# Diffusion current in weak inversion and its drain-voltage dependence

## 1. Conventions

A p-channel MOSFET has an n-type body with donor concentration $N_D$.

- $x$ is the depth below the oxide interface. $y$ runs from source ($y=0$) to drain ($y=L$). The width is $W$.
- $\phi_t = k_BT/q$ with $q>0$. The bulk potential is $\phi_F=\phi_t\ln(N_D/n_i)>0$.
- $\phi(x,y)$ is the electrostatic potential and $\phi_b$ its value in the neutral body. The band bending $\psi=\phi_b-\phi$ is positive when holes are attracted to the surface, and $\psi_s=\psi(x=0)$.
- $V_{BS}=V_B-V_S\ge 0$ and $V_{SD}=V_S-V_D\ge 0$. Thus $V_{SD}=|V_{DS}|$.
- $Q_I>0$ is the hole charge per area, $\mu>0$ the hole mobility. $I_D>0$ is the current that flows through the channel from source to drain.

## 2. Premises

1. The body is uniformly doped, fully ionised and nondegenerate.
2. The channel is long: Poisson's equation is solved along $x$ at each $y$.
3. Depletion approximation: the charge density is $qN_D$ for $0<x<w$ and zero beyond. Holes are left out of this charge (weak inversion).
4. The hole quasi-Fermi potential does not vary with $x$ within the depletion layer. At the channel ends it equals the source and drain voltages.
5. The state is steady, without recombination or gate leakage. $\mu$ is constant, and the Einstein relation $D=\mu\phi_t$ holds.
6. $\psi_s\gg\phi_t$; the leading order in $\phi_t/\psi_s$ is kept.

Weak inversion here means $\phi_F+V_{BS}<\psi_s<2\phi_F+V_{BS}$.

## 3. The band bending is constant along the channel

Poisson's equation reads $d^2\psi/dx^2=qN_D/\varepsilon_s$. With $\psi=d\psi/dx=0$ at $x=w$, its solution is

$$\psi(x)=\psi_s\left(1-\frac{x}{w}\right)^2,\qquad w=\sqrt{\frac{2\varepsilon_s\psi_s}{qN_D}} .$$

The depletion charge per area is $Q_d=qN_Dw=\sqrt{2q\varepsilon_sN_D\psi_s}$. Gauss's law gives an oxide voltage of magnitude $Q_d/C_{ox}$. Hence, with $V_g\equiv V_{FB}-V_{GB}>0$,

$$V_g=\psi_s+\gamma\sqrt{\psi_s},\qquad \gamma=\frac{\sqrt{2q\varepsilon_sN_D}}{C_{ox}} .$$

This is a quadratic equation for $\sqrt{\psi_s}$. Its positive root gives

$$\psi_s=\left(-\frac{\gamma}{2}+\sqrt{\frac{\gamma^2}{4}+V_g}\right)^2 .$$

Neither the source nor the drain voltage enters. So $\psi_s$, $w$ and the whole profile $\psi(x)$ are independent of $y$.

## 4. Hole charge per area

Let $V(y)$ be the body voltage minus the hole quasi-Fermi potential. By premise 4, $V(0)=V_{BS}$ and $V(L)=V_{BS}+V_{SD}$. In the neutral body at equilibrium the hole concentration is $n_i^2/N_D=N_De^{-2\phi_F/\phi_t}$. Boltzmann statistics then give, in the depletion layer,

$$p(x,y)=N_D\exp\frac{\psi(x)-2\phi_F-V(y)}{\phi_t}.$$

Integrate over depth with $s=x/w$ and $a=\psi_s/\phi_t$:

$$Q_I=qN_Dw\,e^{(\psi_s-2\phi_F-V)/\phi_t}\int_0^1e^{-a(2s-s^2)}\,ds .$$

Substitute $r=2s-s^2$, so that $ds=dr/(2\sqrt{1-r})$. The integral becomes $F(a)/(2a)$ with

$$F(a)=a\int_0^1\frac{e^{-ar}}{\sqrt{1-r}}\,dr=1+\frac{1}{2a}+O(a^{-2}).$$

The expansion follows from Watson's lemma and $(1-r)^{-1/2}=1+r/2+\dots$. To leading order $F=1$.

Define the depletion capacitance per area $C_d=\varepsilon_s/w=\sqrt{q\varepsilon_sN_D/(2\psi_s)}$. Since $w^2=2\varepsilon_s\psi_s/(qN_D)$, the prefactor is

$$\frac{qN_Dw\phi_t}{2\psi_s}=\frac{\varepsilon_s\phi_t}{w}=C_d\phi_t .$$

Therefore

$$Q_I(y)=C_d\phi_t\exp\frac{\psi_s-2\phi_F-V(y)}{\phi_t}.$$

At the two ends,

$$Q_{IS}=C_d\phi_t\,e^{(\psi_s-2\phi_F-V_{BS})/\phi_t},\qquad Q_{ID}=Q_{IS}\,e^{-V_{SD}/\phi_t}.$$

## 5. Current

The hole current density along $y$ is

$$J_y=-q\mu p\frac{\partial\phi}{\partial y}-qD\frac{\partial p}{\partial y}.$$

By section 3, $\partial\phi/\partial y=0$, so the drift term vanishes. Integrating the diffusion term over depth and width gives

$$I_D=-W\mu\phi_t\frac{dQ_I}{dy}.$$

By premise 5, $I_D$ is the same at every $y$. The slope $dQ_I/dy$ is then constant, and $Q_I$ falls linearly:

$$Q_I(y)=Q_{IS}-(Q_{IS}-Q_{ID})\frac{y}{L}.$$

Hence $I_D=(W/L)\mu\phi_t(Q_{IS}-Q_{ID})$. Inserting the end values gives the result:

$$\boxed{I_D=\frac{W}{L}\,\mu C_d\phi_t^2\,\exp\!\left(\frac{\psi_s-2\phi_F-V_{BS}}{\phi_t}\right)\left[1-e^{-V_{SD}/\phi_t}\right]}$$

**Check through the quasi-Fermi potential.** The linear charge profile corresponds to

$$V(y)=V_{BS}-\phi_t\ln\left[1-\frac{y}{L}\left(1-e^{-V_{SD}/\phi_t}\right)\right].$$

It has the required values at both ends. Put into the equivalent transport law $I_D=W\mu Q_I\,dV/dy$, it returns the same current at every $y$.

## 6. Drain-voltage dependence

Write $I_{sat}=(W/L)\mu\phi_tQ_{IS}$, the limit of $I_D$ for $V_{SD}\gg\phi_t$.

- For $V_{SD}\ll\phi_t$, $I_D\to I_{sat}V_{SD}/\phi_t$: the channel is a resistor of conductance $I_{sat}/\phi_t$.
- At any $V_{SD}$ the output conductance is $dI_D/dV_{SD}=(I_{sat}/\phi_t)e^{-V_{SD}/\phi_t}$.
- The current reaches the fraction $1-\delta$ of $I_{sat}$ at $V_{SD}=\phi_t\ln(1/\delta)$. At $V_{SD}=4\phi_t$ the fraction is 0.982.

Saturation occurs because $Q_{ID}$ tends to zero while $Q_{IS}$ stays fixed. The saturation voltage scale is $\phi_t$, independent of the gate voltage.

## 7. Condition for omitting the hole charge

Restore $Q_I$ as a thin sheet at the interface. The gate relation becomes

$$V_g=\psi_s+\gamma\sqrt{\psi_s}+\frac{Q_I}{C_{ox}}.$$

Differentiate at fixed $V_g$ and use $\gamma C_{ox}/(2\sqrt{\psi_s})=C_d$:

$$\frac{d\psi_s}{dQ_I}=-\frac{1}{C_{ox}+C_d}.$$

The band bending now rises slightly towards the drain, which creates a drift current $W\mu Q_I\,d\psi_s/dy$. Its ratio to the diffusion current is

$$\rho=\frac{Q_I}{(C_{ox}+C_d)\phi_t}.$$

To first order, the exponent of $Q_I$ also changes by $-\rho$. Both effects are small if $\rho\ll1$ at the source, where $Q_I$ is largest.

## 8. Illustration: Ge pMOS with an Al$_2$O$_3$ gate

The conditions are $T=$ 300 K, $V_{SD}=$ 50 mV, $V_{BS}=$ 0.1 V and $V_g=$ 0.55 V. The static dielectric constant of Ge is 16.2 (compiled value, Ioffe Institute, 300 K). The other parameters are assumed for a model device:

| Assumed parameter | Value |
|---|---|
| donor concentration $N_D$ | 10¹⁷ cm$^{-3}$ |
| intrinsic concentration $n_i$ | 2 × 10¹³ cm$^{-3}$ |
| oxide dielectric constant | 8 |
| oxide thickness | 5 nm |
| hole mobility $\mu$ | 200 cm$^2$/(V s) |
| width $W$ | 10000 nm |
| length $L$ | 1000 nm |

**Electrostatics.** $\phi_t=$ 25.9 mV and $\phi_F=$ 0.220 V. The oxide capacitance is $C_{ox}=$ 1.42 µF/cm$^2$, and $\gamma=$ 0.151 V$^{1/2}$. The gate relation gives $\psi_s=$ 0.449 V. This lies between $\phi_F+V_{BS}=$ 0.320 V and $2\phi_F+V_{BS}=$ 0.540 V, so the device is in weak inversion. The depletion width is $w=$ 89.6 nm, and $C_d=$ 0.160 µF/cm$^2$.

**Charges.** $Q_{IS}=$ 0.119 nC/cm$^2$ and $Q_{ID}=$ 0.0172 nC/cm$^2$.

**Current.** The drain factor is $1-e^{-V_{SD}/\phi_t}=$ 0.855. With $I_{sat}=$ 6.15 nA,

$$I_D=I_{sat}\left[1-e^{-V_{SD}/\phi_t}\right],$$

which is 5.26 nA.

The drain current $I_D$ is plotted against $V_{SD}$ for three values of $V_g$, with $T=$ 300 K, $V_{BS}=$ 0.1 V and the device parameters of the table held fixed. A larger $V_g$ raises the whole curve, but all three level off over the same range of $V_{SD}$. At the marked voltage $4\phi_t$ each has reached the fraction 0.982 of its own saturation current.

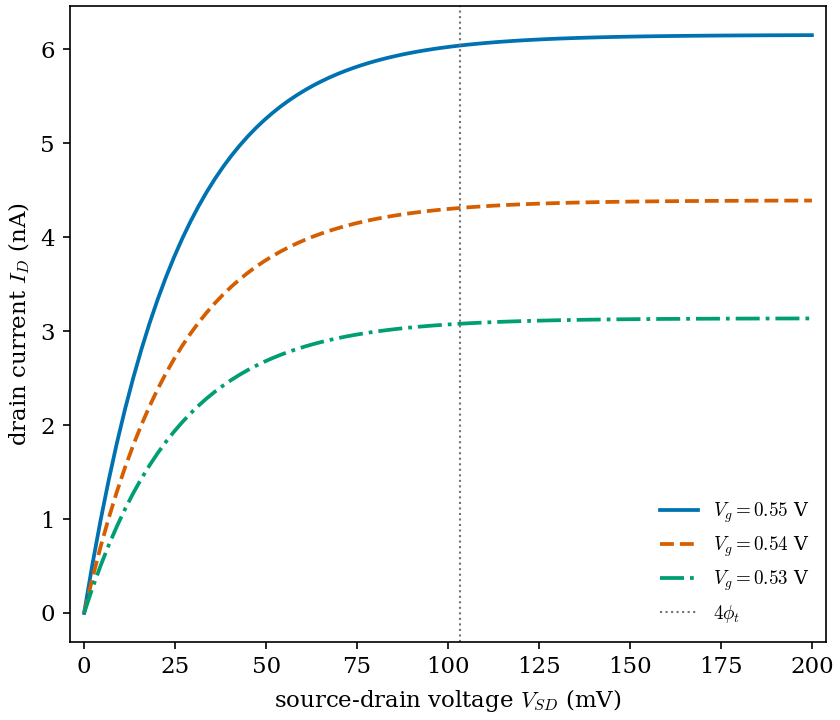

**Premises checked.** At the source $\rho=$ 0.00292, below 1/100. The depth integral gives $F=$ 1.032; keeping it would multiply the current by this factor and leave the drain factor unchanged.